Gaussian exponents and d mixing on a Ga site from momentum matrix elements

PROBLEM

A Ga site is modelled by three p functions and one d function, all centred at the origin. Lengths are in units of the Bohr radius a₀. The regular solid harmonics are R_lm = r^l C_lm, where C_lm = √(4π/(2l+1)) Y_lm and Y_lm has the Condon–Shortley phase. With x_j = x, y, z, the real normalised functions are

φ_j = N_p x_j exp(−ar²),
ψ = N_d D exp(−br²),
D = cos θ R_20 + sin θ (R_22 + R_2,−2)/√2,

where N_p and N_d are positive. The exponents a, b > 0 and the mixing angle θ are unknown. The momentum operator is p = −iħ∇, and its matrix elements are written ⟨φ_j|p_j|ψ⟩ = −iħM_j.

The following values are made for the exercise, so the parameters inferred from them belong to the model. The errors are independent standard deviations that include the rounding.

M_x = −0.0262 a₀⁻¹, M_y = −0.0703 a₀⁻¹, M_z = 0.0971 a₀⁻¹, each with error σ = 0.0005 a₀⁻¹
Z = ⟨φ_z|z|ψ⟩ = 0.269 a₀, with error σ_Z = 0.002 a₀
W = ⟨ψ|r²|ψ⟩ = 1.3 a₀², with error σ_W = 0.2 a₀²

(a) Derive the ladder relations for the gradient of R_lm and apply them to D.
(b) Express M_j and Z through a, b and θ.
(c) Check the three M_j for consistency and find θ.
(d) Find a and b from M_j and Z. Use W to choose between the solutions.
(e) Carry the errors of the data through to the parameters, to first order.

SOLUTION

(a) Ladder relations

For integer l ≥ 0 and t ≠ 0, the Herglotz generating function of the solid harmonics is

Q^l/l! = Σ_m R_lm t^m/n_lm,   (1)

with Q = z − t(x + iy)/2 + (x − iy)/(2t) and n_lm = √((l+m)!(l−m)!). The sum runs from m = −l to l, and R_lm is defined as zero for |m| > l. The case l = 1 gives R_10 = z and R_1,±1 = ∓(x ± iy)/√2.

Define ∂₊ = ∂_x + i∂_y and ∂₋ = ∂_x − i∂_y. Then ∂_z Q = 1, ∂₊Q = 1/t and ∂₋Q = −t. For l ≥ 1 the three operators therefore turn Q^l/l! into Q^(l−1)/(l−1)! multiplied by 1, 1/t and −t respectively. Comparing the coefficients of t^m and cancelling the factorials gives

∂_z R_lm = √((l+m)(l−m)) R_(l−1,m),
∂₊ R_lm = √((l−m)(l−m−1)) R_(l−1,m+1),
∂₋ R_lm = −√((l+m)(l+m−1)) R_(l−1,m−1).   (2)

For l = 2 these relations yield

∂_z D = 2 cos θ R_10,
∂₊D = √2 cos θ R_11 + √6 sin θ R_1,−1,
∂₋D = −√2 cos θ R_1,−1 − √6 sin θ R_11.

With ∂_x = (∂₊ + ∂₋)/2 and ∂_y = (∂₊ − ∂₋)/(2i), it follows that ∂_x D = (−cos θ + √3 sin θ)x and ∂_y D = (−cos θ − √3 sin θ)y. All three derivatives thus have the form

∂_j D = 2 x_j cos θ_j,   (3)

where θ_x = θ − 2π/3, θ_y = θ + 2π/3 and θ_z = θ. No sum over j is implied here or below.

(b) Matrix elements

The angular integral of |C_lm|² is 4π/(2l+1). The radial Gaussian integral then gives, for s > 0,

J_l(s) = ∫|R_lm|² exp(−sr²) d³r = (2l−1)!! (π/s)^(3/2)/(2s)^l.   (4)

Harmonics of different m are orthogonal, so N_p² = 1/J_1(2a) and N_d² = 1/J_2(2b) for any θ.

Set s = a + b. Since x_j exp(−sr²) = −∂_j exp(−sr²)/(2s), an integration by parts gives

⟨φ_j|x_j|ψ⟩ = (N_p N_d/(2s)) ∫(D + x_j ∂_j D) exp(−sr²) d³r.

The term D integrates to zero because l = 2 is orthogonal to l = 0. By (3) and (4), the remaining term gives

⟨φ_j|x_j|ψ⟩ = N_p N_d J_1(s) cos θ_j/s.

In M_j = ⟨φ_j|∂_j|ψ⟩, move the derivative onto φ_j, using −∂_j φ_j = N_p(2a x_j² − 1) exp(−ar²). The constant in the bracket drops out by the same orthogonality, which leaves M_j = 2a⟨φ_j|x_j|ψ⟩. Hence

M_j = A cos θ_j,   Z = A cos θ/(2a),   (5)

with A = 2a N_p N_d J_1(s)/s. Inserting (4) and defining w = ½ ln(b/a), so that cosh w = (a+b)/(2√(ab)), gives

A = 2√(a/3) [2√(ab)/(a+b)]^(7/2) = 2√(a/3) (cosh w)^(−7/2).   (6)

(c) Consistency and mixing angle

Put U = A cos θ and V = A sin θ. The momentum elements in (5) are linear in these two quantities:

(M_x, M_y, M_z) = U(−1/2, −1/2, 1) + V(√3/2, −√3/2, 0).

Both vectors are orthogonal to (1, 1, 1), so the model requires the sum T = M_x + M_y + M_z to vanish. The data give T = 0.0006 a₀⁻¹, with standard deviation √3 σ = 0.0009 a₀⁻¹. They satisfy the requirement within one standard deviation.

The two vectors are also orthogonal to each other, and each has squared length 3/2. The least-squares estimates are therefore the projections

U = (2M_z − M_x − M_y)/3 = 0.09690 a₀⁻¹,
V = (M_x − M_y)/√3 = 0.02546 a₀⁻¹.   (7)

Each M_j is left with the residual T/3. Since A is positive by (6), and U and V are both positive,

A = √(U² + V²) = 0.1002 a₀⁻¹,   θ = arctan(V/U) = 14.72°.

(d) Exponents

Equation (5) gives a, and (6) then gives w:

a = U/(2Z),   cosh w = (4a/(3A²))^(1/7).   (8)

A solution requires U/Z > 0 and 3A² ≤ 4a. The data meet both conditions, with a = 0.1801 a₀⁻² and cosh w = 1.574.

Because cosh is even, w = ±1.026. The two exponents b = a exp(2w), whose product is a², reproduce M_j and Z equally well. They differ in W, since (4) gives W = −d ln J_2/ds at s = 2b, that is, W = 7/(4b):

w > 0: b = 1.401 a₀⁻², W = 1.25 a₀²
w < 0: b = 0.0232 a₀⁻², W = 75.6 a₀²

The first value of W agrees with the datum within σ_W. The second exceeds the datum by more than a hundred times σ_W. The solution with w > 0 is selected.

Solving (6) for b gives two roots, as the plot of A against b at fixed a = 0.1801 a₀⁻² shows. On the logarithmic axis the curve is symmetric about its maximum at b = a, so it meets the value A = 0.1002 a₀⁻¹ from the data once on each side, at b = 0.0232 a₀⁻² and b = 1.401 a₀⁻². The diffuse and the compact d function give the same M_j and Z, and only W tells them apart.

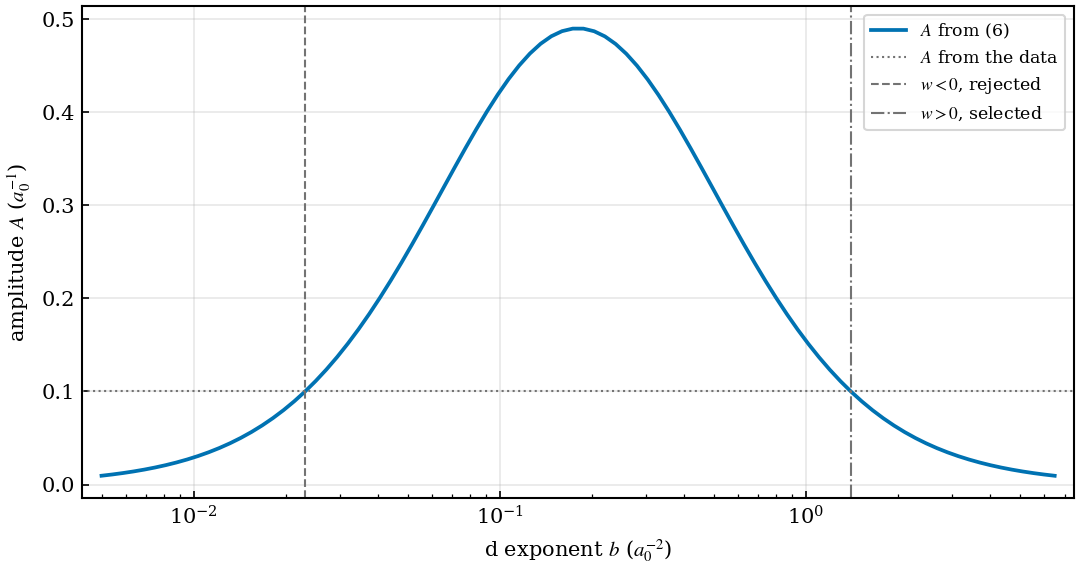

(e) Propagation of errors

By (7), U and V each have variance 2σ²/3. They are uncorrelated because their coefficient vectors are orthogonal, and both are independent of Z. Write σ_U = σ√(2/3) for their common standard deviation. The differentials

δA = cos θ δU + sin θ δV,   δθ = (cos θ δV − sin θ δU)/A

give σ_A = σ_U = 0.0004 a₀⁻¹ and, in radians, σ_θ = σ_U/A.

The first equation of (8) gives

δa/a = δU/U − δZ/Z,
(σ_a/a)² = (σ_U/U)² + (σ_Z/Z)².   (9)

The logarithmic differential of the second is tanh w δw = (δa/a − 2δA/A)/7, where tanh w = (b−a)/(b+a). Define

k = 2(b+a)/(7(b−a)) = 0.370.

Then 2δw = k(δa/a − 2δA/A). Both a and A depend on U, so this must be written in the independent variables before variances are added. With δA/A = cos²θ δU/U + sin θ δV/A,

δ ln(b/a) = 2δw = −k(cos 2θ δU/U + 2 sin θ δV/A + δZ/Z).   (10)

Adding δa/a from (9) gives

δb/b = (1 − k cos 2θ) δU/U − 2k sin θ δV/A − (1 + k) δZ/Z,

(σ_b/b)² = (1 − k cos 2θ)²(σ_U/U)² + 4k² sin²θ (σ_U/A)² + (1 + k)²(σ_Z/Z)².   (11)

The three terms contribute 7.2 %, 0.5 % and 92.2 % of the variance, so the error of Z dominates that of b. As b approaches a, k and the first-order error of b grow without bound, because A in (6) is stationary in b at b = a.

The inferred parameters are

θ = (14.72 ± 0.23)°,
a = (0.1801 ± 0.0015) a₀⁻²,
b = (1.401 ± 0.015) a₀⁻².

The exponents share the errors of U and Z. From the differentials δa/a and δb/b,

cov(ln a, ln b) = (1 − k cos 2θ)(σ_U/U)² + (1 + k)(σ_Z/Z)²,

which corresponds to a correlation coefficient of 0.968. Adding the variances of the three terms of (10) gives b/a = 7.780 ± 0.025. The relative error of this ratio, 0.32 %, is smaller than that of a, 0.85 %, and that of b, 1.1 %.